# Carrier-removal cost of lifetime control by irradiation

We model proton irradiation of the n-type drift layer of a SiC diode as the introduction of acceptor defects. Defects that capture both electrons and holes shorten the carrier lifetime, and every defect that holds an electron withholds it from the conduction band. Both effects come from the same fluence, so a chosen lifetime has a price in free electrons. Below we state that price in general form, solve a model with two kinds of defect in closed form, and read off from the solution what the coefficients of the general form mean.

## The general statement

Let $N$ be the net density of ionised donors before irradiation, $\tau_0$ the lifetime before irradiation and $F$ the proton fluence. The premises are:

1. Irradiation creates recombination centres of density $N_t=gF$.
2. The centres add $cN_t$ to the inverse lifetime and leave the original recombination channel unchanged, so that $1/\tau=1/\tau_0+cgF$.
3. The equilibrium electron density falls to $n_0=N-rF$, with $rF<N$.

The introduction rate $g$ and the removal rate $r$ are densities per unit fluence, in cm$^{-1}$. The capture coefficient $c$ is in cm$^3$/s. We write $K=1/\tau-1/\tau_0$ for the added inverse lifetime and $x=(N-n_0)/N$ for the fraction of the doping that is lost.

Premise 2 fixes the fluence, $F=K/(gc)$. Premise 3 gives $x=rF/N$. Eliminating $F$,

$$x=\frac{r}{g\,c\,N}\left(\frac1\tau-\frac1{\tau_0}\right).\tag{1}$$

If $r$ and $c$ are independent of fluence, the cost is linear in $K$. The model supplies $r$ and $c$ and shows when they have this property.

## A model with two defects

The layer is uniform, electrically neutral and in a steady state. The donors stay ionised, and the bands obey Boltzmann statistics at temperature $T$. Irradiation adds two species.

- **A recombination centre**, of density $N_t=gF$. It has one level, a depth $\Delta$ below the conduction band edge, and is neutral when empty and singly negative when filled. Its filled fraction is $f$. Its capture coefficients are $c_n$ for electrons and $c_p$ for holes.
- **An inert acceptor**, of density $g_aF$. It carries one fixed negative charge and takes no part in recombination. It lets the removal rate be set independently of $g$. We require $g_aF<N$.

Thermal generation of holes is left out of the model, so the hole density $p$ is the injected density and equilibrium means $p=0$. With $n$ the electron density, the net rates at which the centres capture electrons and holes are

$$R_n=c_nN_t\,[\,n(1-f)-n_1f\,],\qquad R_p=c_pN_t\,p\,f .\tag{2}$$

The term in $n_1$ is electron emission. Detailed balance gives $n_1=N_c\exp(-\Delta/k_BT)$, where $N_c$ is the effective density of states of the conduction band and the degeneracy factor of the level is taken as one.

The original channel removes pairs at the rate $p/\tau_0$, so the total recombination rate is $U=p/\tau_0+R_p$. We define the lifetime as $\tau=p/U$. **The lifetime is evaluated at the operating hole density $p$, whereas carrier removal is evaluated in equilibrium.**

## Solution at a given fluence

In the steady state $R_n=R_p$. Solving this for the filled fraction gives

$$f=\frac{n}{n+s},\qquad s=n_1+bp,\qquad b=\frac{c_p}{c_n}.\tag{3}$$

The density $s$ collects the two ways in which a centre empties: by emitting its electron and by capturing a hole. Neutrality reads

$$n=D-N_tf,\qquad D=N+p-g_aF .\tag{4}$$

Inserting (4) into (3) gives a quadratic equation,

$$N_tf^2-(D+s+N_t)f+D=0 .$$

Its left side equals $D>0$ at $f=0$ and $-s<0$ at $f=1$. A single root therefore lies between them, and it is the smaller one:

$$f=\frac{2D}{D+s+N_t+\sqrt{(D+s+N_t)^2-4N_tD}} .\tag{5}$$

No expansion in the defect density has been made. We write $f_0$ for the value of (5) at $p=0$. The definition of $\tau$, and neutrality in equilibrium, then give

$$K=c_p\,f\,gF,\qquad x=\frac{(g_a+gf_0)\,F}{N}.\tag{6}$$

Dividing one by the other eliminates the explicit fluence:

$$x=\frac{g_a+gf_0}{g\,c_pf\,N}\,K .\tag{7}$$

This is equation (1), with

$$r=g_a+g f_0,\qquad c=c_p\,f .\tag{8}$$

A centre counts towards removal to the extent that it is filled in equilibrium. It counts towards recombination to the extent that it is filled under injection, because in (2) an empty centre captures no hole.

## Three cases with a linear cost

Through $f$ and $f_0$, the coefficients (8) can depend on the fluence. In the following three cases the prefactor in (7) does not.

**Deep level, low injection.** Let $n_1\to0$ and $p\to0$, so that $s\to0$. The quadratic factorises as $(f-1)(N_tf-D)=0$. For $(g+g_a)F<N$ its smaller root is $f=f_0=1$. Hence $r=g+g_a$ and $c=c_p$, and with $q=g_a/g$

$$x_{\rm low}=\frac{(1+q)\,K}{c_pN}.\tag{9}$$

**Deep level, high injection.** Keep $n_1\to0$ and $(g+g_a)F<N$, and let $p\to\infty$ at fixed fluence. Then $n/p\to1$, and (3) gives $f\to1/(1+b)$. The removal rate is an equilibrium quantity and remains $g+g_a$. Hence

$$c=\frac{c_nc_p}{c_n+c_p},\qquad x_{\rm high}=(1+b)\,x_{\rm low}.\tag{10}$$

These two results bracket the cost of a deep level at any injection. From (4), $n-p\ge N-(g+g_a)F>0$. With $n>p$ and $n_1=0$, equation (3) gives $1/(1+b)<f\le1$, and therefore $x_{\rm low}\le x<x_{\rm high}$.

**No inert acceptor, low injection, any depth.** For $g_a=0$ and $p\to0$ we have $r=gf_0$ and $c=c_pf_0$. The filled fraction cancels in (7), leaving

$$x=\frac{K}{c_pN}.\tag{11}$$

Here $r$ and $c$ each vary with fluence, but their ratio is fixed: each electron missing from the band sits on a centre and makes that centre one target for holes.

## Solution for a given lifetime

To find the fluence for a target lifetime at any $p$, note that the first of equations (6) fixes the density of filled centres:

$$m=N_tf=\frac{K}{c_p}.$$

With $A=N+p-m$, neutrality becomes $n=A-qN_t$. Equation (3) can be written $(N_t-m)\,n=ms$, so

$$(N_t-m)(A-qN_t)=ms .$$

This has solutions with $n>0$ when $A>qm$ and $(A-qm)^2\ge4qms$. The smaller root gives the lowest fluence that meets the target:

$$F=\frac{2m\,(A+s)}{g\left[A+qm+\sqrt{(A-qm)^2-4qms}\,\right]}.\tag{12}$$

Provided that this fluence satisfies $g_aF<N$, equation (5) at $p=0$ gives $f_0$, and (6) gives the cost.

## Numbers for a model SiC drift layer

We take $T$ = 300 K. All parameters in the following table are assumed, so the results belong to the model and are not data for SiC.

| Assumed parameter | Value |
|---|---|
| Doping $N$ | 10¹⁶ cm$^{-3}$ |
| Initial lifetime $\tau_0$ | 2000 ns |
| Introduction rate of centres $g$ | 100 cm$^{-1}$ |
| Introduction rate of inert acceptors $g_a$ | 300 cm$^{-1}$ |
| Electron capture coefficient $c_n$ | 5 × 10⁻⁸ cm$^3$/s |
| Hole capture coefficient $c_p$ | 10⁻⁷ cm$^3$/s |
| Conduction band density of states $N_c$ | 2 × 10¹⁹ cm$^{-3}$ |
| Valence band density of states $N_v$ | 3 × 10¹⁹ cm$^{-3}$ |
| Depth $\Delta$, deep case | 0.65 eV |
| Depth $\Delta$, shallow case | 0.2 eV |

These give $b$ = 2.0 and $q$ = 3.0. A target lifetime of 50 ns requires $K$ = 1.95 × 10⁷ s$^{-1}$, or $m$ = 1.95 × 10¹⁴ cm$^{-3}$ of filled centres.

### Deep level

The general statement, with $r$ = 400 cm$^{-1}$, makes two predictions. At low injection, (9) gives a cost of 7.80 % at a fluence of 1.95 × 10¹² cm$^{-2}$. At high injection $c$ = 3.33 × 10⁻⁸ cm$^3$/s, and (10) gives 23.4 % at 5.85 × 10¹² cm$^{-2}$.

The full solution, from (12), (5) and (6) with $n_1$ = 2.41 × 10⁸ cm$^{-3}$, is tabulated below. Each row reaches the same target lifetime at its own hole density.

| $p$ (cm$^{-3}$) | $f$ | $F$ (cm$^{-2}$) | $x$ (%) |
|---|---|---|---|
| $\to0$ | 1.000 | 1.95 × 10¹² | 7.80 |
| 10¹⁵ | 0.835 | 2.34 × 10¹² | 9.34 |
| 10¹⁶ | 0.482 | 4.05 × 10¹² | 16.2 |
| 10¹⁷ | 0.351 | 5.56 × 10¹² | 22.2 |
| 10¹⁸ | 0.335 | 5.82 × 10¹² | 23.3 |

The first row reproduces $x_{\rm low}$, and the cost rises towards $x_{\rm high}$ as the injection increases. Even at the largest fluence in the table, the equilibrium empty fraction $1-f_0$ is 3.1 × 10⁻⁸, so $r$ stays at $g+g_a$ to the figures shown. The rise in cost comes from $c$: injected holes empty the centres, and more centres are needed to keep $m$ of them filled. When the injection stops, these additional centres fill with electrons, and they and the acceptors created with them add to the removal.

The hole density $p$ is varied continuously in the figure, which shows the cost for the deep level at $N$ = 10¹⁶ cm$^{-3}$, with the fluence chosen at each point to give $\tau$ = 50 ns. The full solution climbs from $x_{\rm low}$ = 7.80 % towards $x_{\rm high}$ = 23.4 % and stays between these limits. Most of the rise occurs within a decade on either side of $p=N$, so (9) applies for $p\ll N$ and (10) for $p\gg N$.

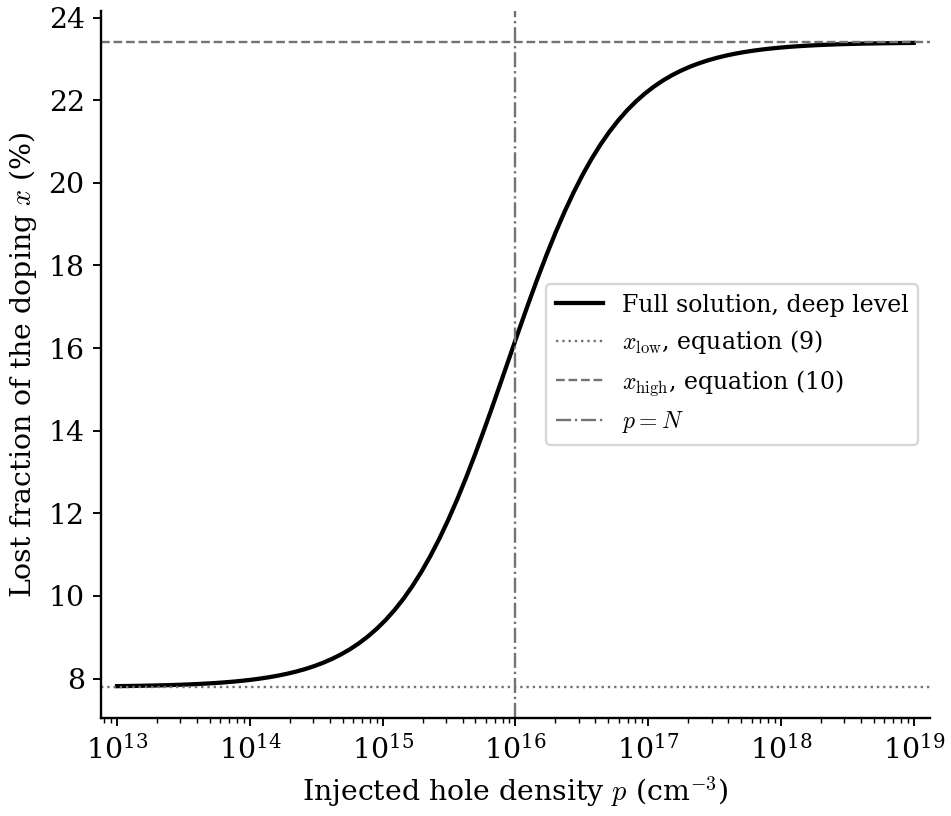

The size of the omitted hole emission follows from the same solution. It would subtract $c_pN_tp_1(1-f)$ from $R_p$, where detailed balance gives $p_1=N_v\exp[-(E_g-\Delta)/k_BT]$. For the band gap we use the compiled value for 4H-SiC, $E_g$ = 3.26 eV (Deguchi 2016, temperature not stated), and take it to hold at $T$. The ratio of the omitted term to the retained one is $p_1(1-f)/(pf)$, which is 8.5 × 10⁻⁴¹ in the second row.

### Shallow level

For the shallow level $n_1$ = 8.73 × 10¹⁵ cm$^{-3}$, and the centres are partly empty even in equilibrium. At low injection $f=f_0$, and (7) becomes

$$x=\frac{m}{N}\left(1+\frac{q}{f_0}\right).\tag{13}$$

To use (1) with constant coefficients, take $r$ and $c$ from the initial slopes of $n_0$ and $1/\tau$ against fluence. This replaces $f_0$ in (13) by its value at zero fluence, $f_i=N/(N+n_1)$ = 0.534. Irradiation lowers $n_0$, so $f_0=n_0/(n_0+n_1)$ is smaller than $f_i$. For $q>0$ the constant coefficients therefore underestimate the cost.

| $\tau$ (ns) | $f_0$ | $x$ from initial slopes (%) | $x$ from the full solution (%) | $x$ for $g_a=0$, either method (%) |
|---|---|---|---|---|
| 200 | 0.526 | 2.98 | 3.02 | 0.450 |
| 50 | 0.497 | 12.9 | 13.7 | 1.95 |
| 20 | 0.398 | 32.8 | 42.3 | 4.95 |

The gap between the two methods widens as the target lifetime shortens. It vanishes in the last column, which is equation (11).

## Averaged introduction rates

Now let $g$ and $g_a$ vary with depth $z$ in the drift layer, and let $\langle\cdot\rangle$ denote the average over its thickness. Assume a deep level in either injection limit, local neutrality, a uniform hole density, and $r(z)F<N$ at every depth. Then $c$ is the same throughout the layer.

Defining the layer lifetime as $p/\langle U\rangle$ gives $K=c\langle g\rangle F$, and the mean lost fraction is $x=\langle r\rangle F/N$. Equation (1) thus holds with the averaged rates $\langle g\rangle$ and $\langle r\rangle$.

The resistance depends on the profile as well as on its mean. Take current along $z$, no injection, and a uniform mobility that irradiation leaves unchanged. The slices of the layer add in series, so the resistance relative to that before irradiation is

$$\frac{R}{R_0}=\left\langle\frac{1}{1-r(z)F/N}\right\rangle\ge\frac{1}{1-x}.\tag{14}$$

The inequality follows from the convexity of $1/(1-u)$ for $u<1$, and it becomes an equality for uniform damage.

For the high-injection cost $x$ = 23.4 %, uniform damage gives $R/R_0$ = 1.31. Assume instead that a fraction 0.1 of the thickness has 3 times the mean rates, with the remainder uniform and the mean unchanged. The strongly damaged slice then loses 70.2 % of its electrons and $R/R_0$ = 1.44, at the same layer lifetime and the same mean cost. For this profile the premise $r(z)F<N$ requires $x$ to stay below 33.3 %.

## The shortest lifetime within a doping budget

With constant $r$ and $c$, and a largest allowed cost $x_{\max}$ within the range of the premises, equation (1) gives

$$\frac{1}{\tau_{\min}}=\frac1{\tau_0}+x_{\max}\,\frac{g\,c\,N}{r}.\tag{15}$$

For the deep level of the model and a budget of 20 %, the shortest lifetime is 19.8 ns at low injection and 58.3 ns at high injection.

The introduction rates enter (1) and (15) through the ratio $r/g$. Scaling both rates by a common factor changes the required fluence and leaves the cost as it was. At fixed $\tau$, $\tau_0$, $r/g$ and $c$, the cost is proportional to $1/N$, so a drift layer with half the doping loses twice the fraction of its electrons.